# Ionisation-enhanced uptake of carbon dioxide through a water layer

## Result and conventions

A stagnant plane layer of water, thickness $d$, separates face 1 from face 2. The concentrations of dissolved neutral CO₂, hydrated form included, are $c_1>c_2\ge0$ at the faces. The steady flux $J$ of total inorganic carbon, positive from face 1 to face 2, is

$$J=\frac{D_c(c_1-c_2)+D_a\sqrt{K_1}\,(\sqrt{c_1}-\sqrt{c_2})}{d},\qquad D_a=\frac{2D_HD_B}{D_H+D_B}.$$

Here $D_c$, $D_H$ and $D_B$ are the diffusivities of CO₂, H⁺ and HCO₃⁻, and $K_1=[\mathrm{H^+}][\mathrm{HCO_3^-}]/c$ is a concentration.

The premises are ideal dilute solution, constant diffusivities, local acid equilibrium up to both faces, electroneutrality and zero electric current. Carbonate, foreign ions and the self-ionisation of water ($K_w$) are left out; $K_w$ is restored below.

## Dimensional analysis

The seven quantities $J,d,D_c,D_a,K_1,c_1,c_2$ involve length, time and amount, so four dimensionless groups exist. The flux law needs three, because $K_1$ and $D_a/D_c$ enter through one concentration:

$$c_*=K_1\left(\frac{D_a}{D_c}\right)^2,\qquad \gamma_i=\frac{c_i}{c_*},\qquad \frac{Jd}{D_cc_*}=\gamma_1-\gamma_2+\sqrt{\gamma_1}-\sqrt{\gamma_2}.$$

The ratio of ionic to molecular flux is

$$R=\frac{1}{\sqrt{\gamma_1}+\sqrt{\gamma_2}}.$$

The paths carry equal flux when $\sqrt{\gamma_1}+\sqrt{\gamma_2}=1$. This means $c_1=c_*$ for $c_2=0$, and $c_1\to c_*/4$ for nearly equal faces. For $c_2=0$ the scaling exponent is

$$\frac{d\ln J}{d\ln c_1}=\frac{1+2\sqrt{\gamma_1}}{2(1+\sqrt{\gamma_1})},$$

which rises from 1/2 through 3/4 at $c_1=c_*$ towards 1.

## Regimes

The first three rows give $Jd$ for $c_2=0$; the fourth gives $D_a$.

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $c_1$ | $D_a\sqrt{K_1c_1}\,(1+\sqrt{c_1/c_*})$ | $D_cc_1(1+\sqrt{c_*/c_1})$ | $c_*$ |
| $K_1$ | $D_cc_1\left(1+\frac{D_a}{D_c}\sqrt{K_1/c_1}\right)$ | $D_a\sqrt{K_1c_1}\left(1+\frac{D_c}{D_a}\sqrt{c_1/K_1}\right)$ | $c_1(D_c/D_a)^2$ |
| $D_c$ | $D_a\sqrt{K_1c_1}+D_cc_1$ | $D_cc_1+D_a\sqrt{K_1c_1}$ | $D_a\sqrt{K_1/c_1}$ |
| $D_H$ | $2D_H(1-D_H/D_B)$ | $2D_B(1-D_B/D_H)$ | $D_B$ |

Exchanging $D_H$ and $D_B$ gives the row for $D_B$. In the large-$D_H$ limit the slower ion sets the ionic path, with twice its own diffusivity.

**Inner concentration.** A small $c_2$ lowers $Jd$ first by $D_a\sqrt{K_1c_2}$, then by $D_cc_2$; the two terms are equal at $c_2=c_*$. For a small difference $\Delta=c_1-c_2$,

$$Jd=\Delta\left[D_c+\frac{D_a}{2}\sqrt{\frac{K_1}{c_1}}\left(1+\frac{\Delta}{4c_1}+\dots\right)\right].$$

**Thickness.** Under local equilibrium $J\propto1/d$. A finite hydration rate adds a crossover in $d$. Let the net rate be $k(c-[\mathrm{H^+}][\mathrm{HCO_3^-}]/K_1)$, let ions be blocked at both faces, and let $\Delta\ll c$. Then

$$\frac{Jd}{D_c\Delta}=\frac{1+\alpha}{1+\alpha\tanh(m)/m},\quad \alpha=\frac{D_a}{2D_c}\sqrt{\frac{K_1}{c}},\quad m=\frac{d}{2\lambda},\quad \lambda^2=\frac{D_c\,\alpha}{k(1+\alpha)}.$$

A thin layer gives $1+kd^2/(12D_c)$; a thick layer gives $(1+\alpha)(1-2\alpha\lambda/d)$. The thin-layer form meets the plateau $1+\alpha$ at $d_k=\sqrt{12\alpha D_c/k}$.

**Very low CO₂.** With $K_w$ restored, $h=[\mathrm{H^+}]=\sqrt{K_1c+K_w}$ and the local flux is $-D_{\rm eff}\,dc/dx$, where

$$D_{\rm eff}=D_c+\frac{D_BK_1}{h}(1-t_B),\qquad t_B=\frac{D_BK_1c}{D_Hh^2+D_BK_1c+D_{OH}K_w}.$$

The two forms of the ionic term, with leading corrections, are

$$K_1c\gg K_w:\quad \frac{D_a}{2}\sqrt{\frac{K_1}{c}}\left[1+\frac{K_w}{K_1c}\left(\frac{D_B(D_H+D_{OH})}{D_H(D_H+D_B)}-\frac12\right)\right],$$

$$K_1c\ll K_w:\quad \frac{D_BK_1}{\sqrt{K_w}}\left[1-\frac{K_1c}{K_w}\left(\frac12+\frac{D_B}{D_H+D_{OH}}\right)\right].$$

The change of regime is at $c_w=K_w/K_1$. The ionic-to-molecular ratio is therefore bounded by $D_BK_1/(D_c\sqrt{K_w})$, and the ionic path carries the larger flux as $c\to0$ if and only if this bound exceeds 1.

## Numbers for a sample-cell inlet

A model inlet of length 10 mm is filled with stagnant water at 40 °C. The parameters assumed for this temperature are:

- $D_c=$ 2.7 × 10⁻⁹ m²/s, $D_H=$ 1.1 × 10⁻⁸ m²/s
- $D_B=$ 1.7 × 10⁻⁹ m²/s, $D_{OH}=$ 7 × 10⁻⁹ m²/s
- $K_1=$ 5 × 10⁻⁴ mol/m³, $K_w=$ 3 × 10⁻⁸ mol²/m⁶
- $k=$ 0.1 s⁻¹

They give $D_a=$ 2.94 × 10⁻⁹ m²/s, $c_*=$ 5.95 × 10⁻⁴ mol/m³ and $c_w=$ 6.00 × 10⁻⁵ mol/m³.

The inner face is held at $c_2=0$. The outer concentrations are assumed; $J$ and $R$ neglect $K_w$, while the last column integrates $D_{\rm eff}$ across the layer.

| $c_1$ (mol/m³) | $J$ (mol m⁻² s⁻¹) | $R$ | $R$ with $K_w$ |
|---|---|---|---|
| 0.0001 | 9.28 × 10⁻¹¹ | 2.44 | 1.32 |
| 0.001 | 4.78 × 10⁻¹⁰ | 0.771 | 0.632 |
| 0.01 | 3.36 × 10⁻⁹ | 0.244 | 0.229 |
| 0.1 | 2.91 × 10⁻⁸ | 0.0771 | 0.0756 |

Self-ionisation lowers $R$ in every row. The bound on the ratio is 1.82, so in this model the ionic path does carry the larger flux at low CO₂. The local crossover, where the ionic term equals $D_c$, moves from $c_*/4=$ 1.49 × 10⁻⁴ mol/m³ to 1.09 × 10⁻⁴ mol/m³ when $K_w$ is included.

The plot below shows $R$ against the outer concentration $c_1$, with and without $K_w$, for $c_2=0$ and the parameters assumed at 40 °C. As $c_1$ falls, the curve without $K_w$ keeps rising as $c_1^{-1/2}$, whereas the curve with $K_w$ levels off at the bound of 1.82. Towards high $c_1$ the two curves converge, and the molecular path carries the larger flux.

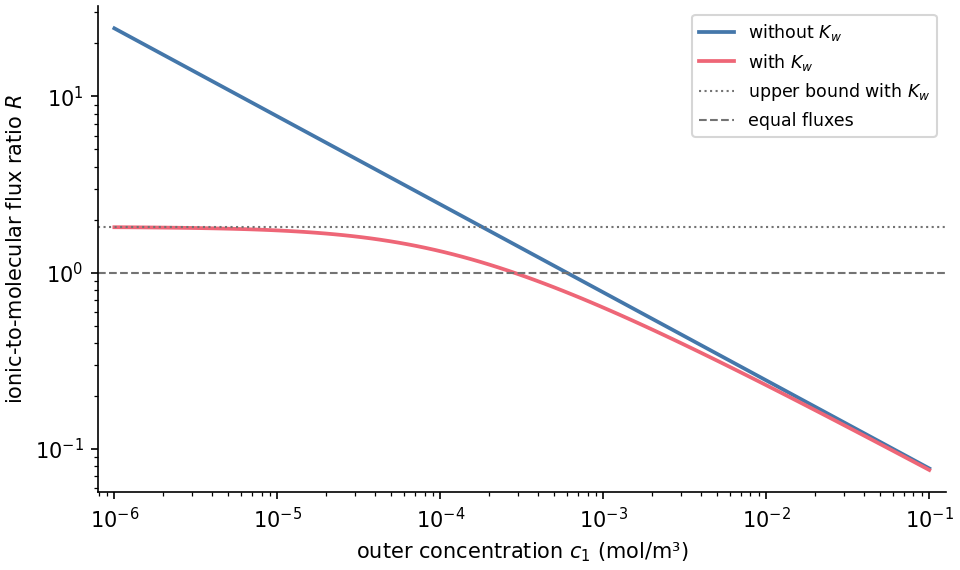

For small differences about $c=$ 0.01 mol/m³, the kinetic lengths are $\lambda=$ 0.0542 mm and $d_k=$ 0.199 mm. The inlet is longer than $d_k$, and the thick-layer correction $2\alpha\lambda/d$ is 0.00132.

## Proofs

**Flux law.** Without $K_w$, neutrality makes both ion concentrations equal to $n=\sqrt{K_1c}$. Let $\varphi$ be the electric potential in units of $k_BT/e$. The Nernst–Planck fluxes are

$$J_H=-D_H(n'+n\varphi'),\qquad J_B=-D_B(n'-n\varphi').$$

Zero current requires $J_H=J_B$. Eliminating $n\varphi'$ gives $J_B=-D_an'$. Carbon conservation makes $J=-D_cc'-D_an'$ constant, and integration over $0<x<d$ gives the flux law. Dividing its two terms, with $c_1-c_2=(\sqrt{c_1}-\sqrt{c_2})(\sqrt{c_1}+\sqrt{c_2})$, gives $R$. The regimes in $c_1$, $K_1$ and $D_c$ follow by factoring out the larger term; those in $D_H$ and $\Delta$ follow by Taylor expansion.

**Self-ionisation.** Neutrality reads $h=K_1c/h+K_w/h$, which gives $h^2=K_1c+K_w$. Put $y=(\ln h)'+\varphi'$. Since $[\mathrm{HCO_3^-}]=K_1c/h$ and $[\mathrm{OH^-}]=K_w/h$,

$$J_H=-D_Hhy,\quad J_B=-D_B\frac{K_1c}{h}\left(\frac{c'}{c}-y\right),\quad J_{OH}=D_{OH}\frac{K_w}{h}y.$$

Zero current, $J_H=J_B+J_{OH}$, gives $y=t_Bc'/c$, and $J_B$ then yields $D_{\rm eff}$. The bound follows from $h\ge\sqrt{K_w}$ and $0\le t_B<1$. As $c$ grows, $h$ and $t_B$ both grow, so the ionic term falls and the local crossover is unique.

**Finite rate.** Measure $x$ from mid-layer and linearise about a uniform equilibrium state with ion concentration $n$. With $\beta=2n/K_1$ and $\psi=\delta c-\beta\,\delta n$, the balances are

$$D_c\,\delta c''=k\psi,\qquad D_a\,\delta n''=-k\psi.$$

Since $\alpha=D_a/(\beta D_c)$, they combine to $\psi''=\psi/\lambda^2$, with the odd solution $\psi=A\sinh(x/\lambda)$. Blocked ions mean $\delta n'=0$ and $\delta c'=-J/D_c$ at the faces, so $A=-J\lambda/(D_c\cosh m)$. Integrated carbon conservation, $D_c\,\delta c+D_a\,\delta n=-Jx$, gives

$$\psi=\delta c\left(1+\frac1\alpha\right)+\frac{Jx}{\alpha D_c}.$$

Setting $\delta c=-\Delta/2$ at $x=d/2$ gives the stated ratio. Its thin and thick forms use $\tanh(m)/m\approx1-m^2/3$ and $\tanh m\to1$.